# When a tetragonal mode is imaginary: estimating the monoclinic–tetragonal temperature

The task is to estimate the temperature $T_b$ at which the monoclinic (m) and tetragonal (t) phases of a pure gate oxide have equal free energy. The oxide is a model of the HfO₂ kind: three atoms per formula unit, hence nine modes. Its energies and frequencies are assumed, so every result belongs to the model.

**Conventions.** Energies and mode sums are per formula unit. The pressure is zero and each phase keeps fixed lattice parameters. Branches are flat, so nine frequencies describe each phase. Wavenumbers $\tilde\nu$ stand for $\omega=2\pi c\tilde\nu$. $E_t$ is the energy of the undistorted tetragonal structure, and the assumed difference is $E_t-E_m=$ 0.15 eV.

| Mode | m, assumed (cm⁻¹) | t, assumed (cm⁻¹) |
|---|---|---|
| 1 | 180 | 70 i |
| 2 | 130 | 120 |
| 3 | 170 | 155 |
| 4 | 230 | 215 |
| 5 | 300 | 280 |
| 6 | 370 | 340 |
| 7 | 430 | 400 |
| 8 | 530 | 500 |
| 9 | 660 | 610 |

The "i" marks a negative squared frequency: $\omega_{1,t}^2=-\kappa^2$, with $\kappa>0$.

## A wrong attempt

**This attempt is wrong, and so is its answer.**

**Line A.** Equal free energies at high temperature give

$$T_b=\frac{E_t-E_m}{k\sum_{j=1}^{9}\ln(\omega_{j,m}/\omega_{j,t})}.$$

**Line B.** Modes 2 to 9 contribute $S_8=\sum_{j=2}^{9}\ln(\omega_{j,m}/\omega_{j,t})=$ 0.603.

**Line C.** For mode 1, insert $\omega_{1,t}=i\kappa$:

$$\ln\frac{\omega_{1,m}}{i\kappa}=\ln\frac{\omega_{1,m}}{\kappa}-\frac{i\pi}{2}.$$

A temperature is real, so keep the real part, 0.944.

**Line D.** The sum is 1.55, and $T_b=$ 1125 K. **(Wrong.)**

> **Pause and predict.** Which line would you question first? What would the equation say if nothing were discarded?

## The symptom

With the imaginary part restored, the condition reads

$$E_t-E_m=kT\left(S_8+\ln\frac{\omega_{1,m}}{\kappa}-\frac{i\pi}{2}\right).$$

The left side is real. The right side has a nonzero imaginary part at every positive real $T$. No temperature satisfies the equation, and the attempt obtained one by deleting the part that said so.

## The faulty line

Line C is at fault. The logarithm comes from a Gaussian integral over the mode coordinate $Q$. For $\omega^2=-\kappa^2$ that integral becomes

$$\int_{-L}^{L}e^{\kappa^2Q^2/2kT}\,dQ\ \ge\ 2L,$$

because the integrand is at least 1. It grows without bound as $L\to\infty$. The inverted parabola has no partition function, so there is no harmonic logarithm to insert.

> **Pause and predict.** What must be added to the potential of mode 1 to make the integral finite?

## The mended derivation

### Step 1: the stable modes

Use a mass-weighted coordinate $Q$ and its momentum $P$. For real $\omega>0$ the classical partition function is

$$z=\frac1h\int\!\!\int e^{-(P^2+\omega^2Q^2)/2kT}\,dP\,dQ=\frac{kT}{\hbar\omega}.$$

This is the limit of the quantum result for $\hbar\omega\ll kT$. Each phase then has

$$F=E+kT\sum_j\ln\frac{\hbar\omega_j}{kT}.$$

Both phases have nine modes, so the factors $\hbar/kT$ cancel when $F_m=F_t$. If all modes are stable,

$$\boxed{T_b=\frac{E_t-E_m}{k\sum_j\ln(\omega_{j,m}/\omega_{j,t})}=\frac{E_t-E_m}{9k\ln(\bar\omega_m/\bar\omega_t)}}$$

where $\bar\omega$ is the geometric mean of the nine frequencies. For $E_t>E_m$, a positive $T_b$ requires $\bar\omega_m>\bar\omega_t$.

### Step 2: a bounded potential for mode 1

Add a quartic term with $g>0$:

$$V(Q)=-\tfrac12\kappa^2Q^2+\tfrac14gQ^4.$$

The minima lie at $Q=\pm Q_0$, with $Q_0=\kappa/\sqrt g$ and depth $D=\kappa^4/4g$ below $V(0)$. Setting $Q=Q_0s$ gives

$$V=D(s^4-2s^2).$$

The model assumes $D=$ 2 meV and one independent coordinate of this kind per formula unit. Since $V$ is even, the thermal average of $Q$ is zero, and the phase stays tetragonal on average.

> **Pause and predict.** Can this well still be described by one real frequency? Would that frequency depend on temperature?

### Step 3: an effective frequency

Define $\Omega(T)$ by requiring the well's classical partition function to equal $kT/\hbar\Omega$. The momentum integral gives $\sqrt{2\pi kT}$, and $Q_0=2\sqrt D/\kappa$. With $d=D/kT$,

$$\frac{\Omega}{\kappa}=\frac{\sqrt{\pi/2d}}{J(d)},\qquad J(d)=\int_{-\infty}^{\infty}e^{-d(s^4-2s^2)}\,ds.$$

The integral has the closed form

$$J(d)=\frac{\pi}{2}e^{d/2}\left[I_{-1/4}\!\left(\frac d2\right)+I_{1/4}\!\left(\frac d2\right)\right],$$

where $I_n$ is the modified Bessel function of the first kind. $\Omega$ is real and positive, and it depends on temperature.

### Step 4: solve for the temperature

The boxed formula keeps its form with $\omega_{1,t}$ replaced by $\Omega(T_b)$:

$$\frac{E_t-E_m}{kT_b}=S_8+\ln\frac{\omega_{1,m}}{\Omega(T_b)}.$$

Now $T_b$ stands on both sides. Let $y=(E_t-E_m)/kT$, so that $d=yD/(E_t-E_m)$, and search between $y=\tfrac12$ and $y=4$. The left side minus the right side equals $(F_t-F_m)/kT$. It is positive at $y=4$, the cold end, and negative at $y=\tfrac12$, the hot end. The monoclinic phase is therefore stable at the cold end and the tetragonal phase at the hot end.

The root is $y=$ 0.882, which gives

**$T_b=$ 1973 K.**

There the effective wavenumber of mode 1 is 136 cm⁻¹, and $\bar\omega_m/\bar\omega_t=$ 1.103. For the highest listed frequency, the quantum partition function divided by the classical one is 0.990 at this temperature.

## The size of the error

> **Pause and predict.** The attempt used $\kappa$ where $\Omega(T_b)$ belongs. Here $\kappa<\Omega(T_b)$. Is the wrong temperature too low or too high?

It is too low. Call it $T_w$. Subtracting the two conditions gives

$$\frac1{T_w}-\frac1{T_b}=\frac{k}{E_t-E_m}\ln\frac{\Omega(T_b)}{\kappa}.$$

A frequency that is too small makes the tetragonal entropy too large, and the transition arrives too early.

| Treatment of mode 1 | $T_b$ (K) |
|---|---|
| Imaginary frequency in the logarithm (wrong) | 1125 |
| Bounded quartic well | 1973 |

In this model the slip lowers the estimate by 848 K, or 43.0 % of the mended value.

> **Last prediction.** Does the slip lower the estimate for every well depth?

No. In terms of $x=\kappa Q/\sqrt{kT}$,

$$\frac{\kappa}{\Omega}=\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{x^2/2-x^4/16d}\,dx.$$

The right side rises with $d$, so $\Omega/\kappa$ falls. It passes through 1 at $d=$ 0.0906. If $D/kT_b$ is below this value, the slip gives too low a temperature; if it is above, and the sum in Line D is positive, too high a one. The curvature $\kappa$ alone cannot fix the entropy of an unstable mode: the depth of the well is needed too.

The well depth $D$ is varied in the plot, while $E_t-E_m=$ 0.15 eV, the imaginary wavenumber 70 i cm⁻¹ and the stable frequencies stay fixed. The mended $T_b$ falls as the well deepens, whereas the wrong attempt gives the same temperature for every depth. The two agree only at $D=$ 8.79 meV: the slip gives too low a temperature for shallower wells and too high a one for deeper wells.

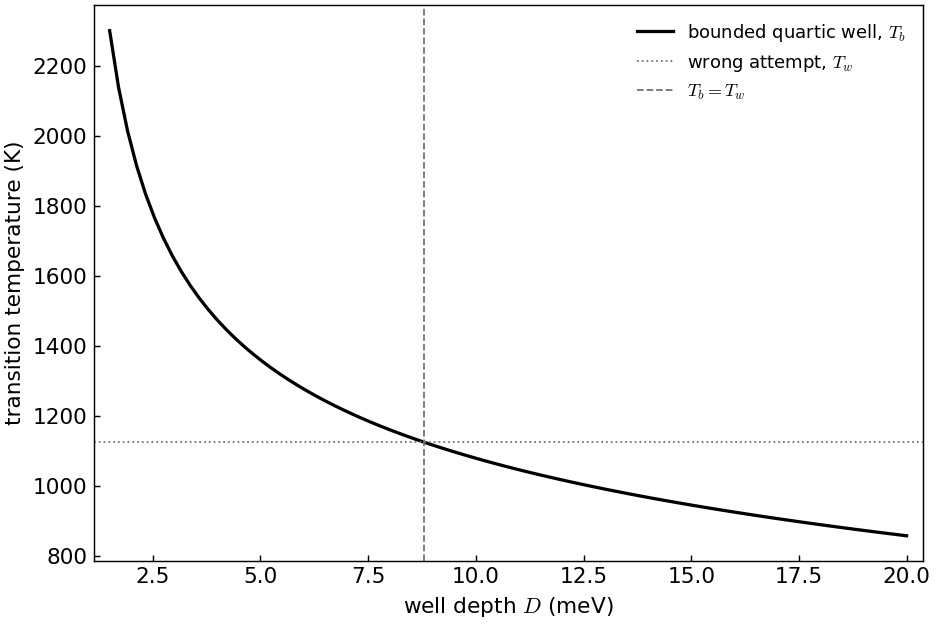

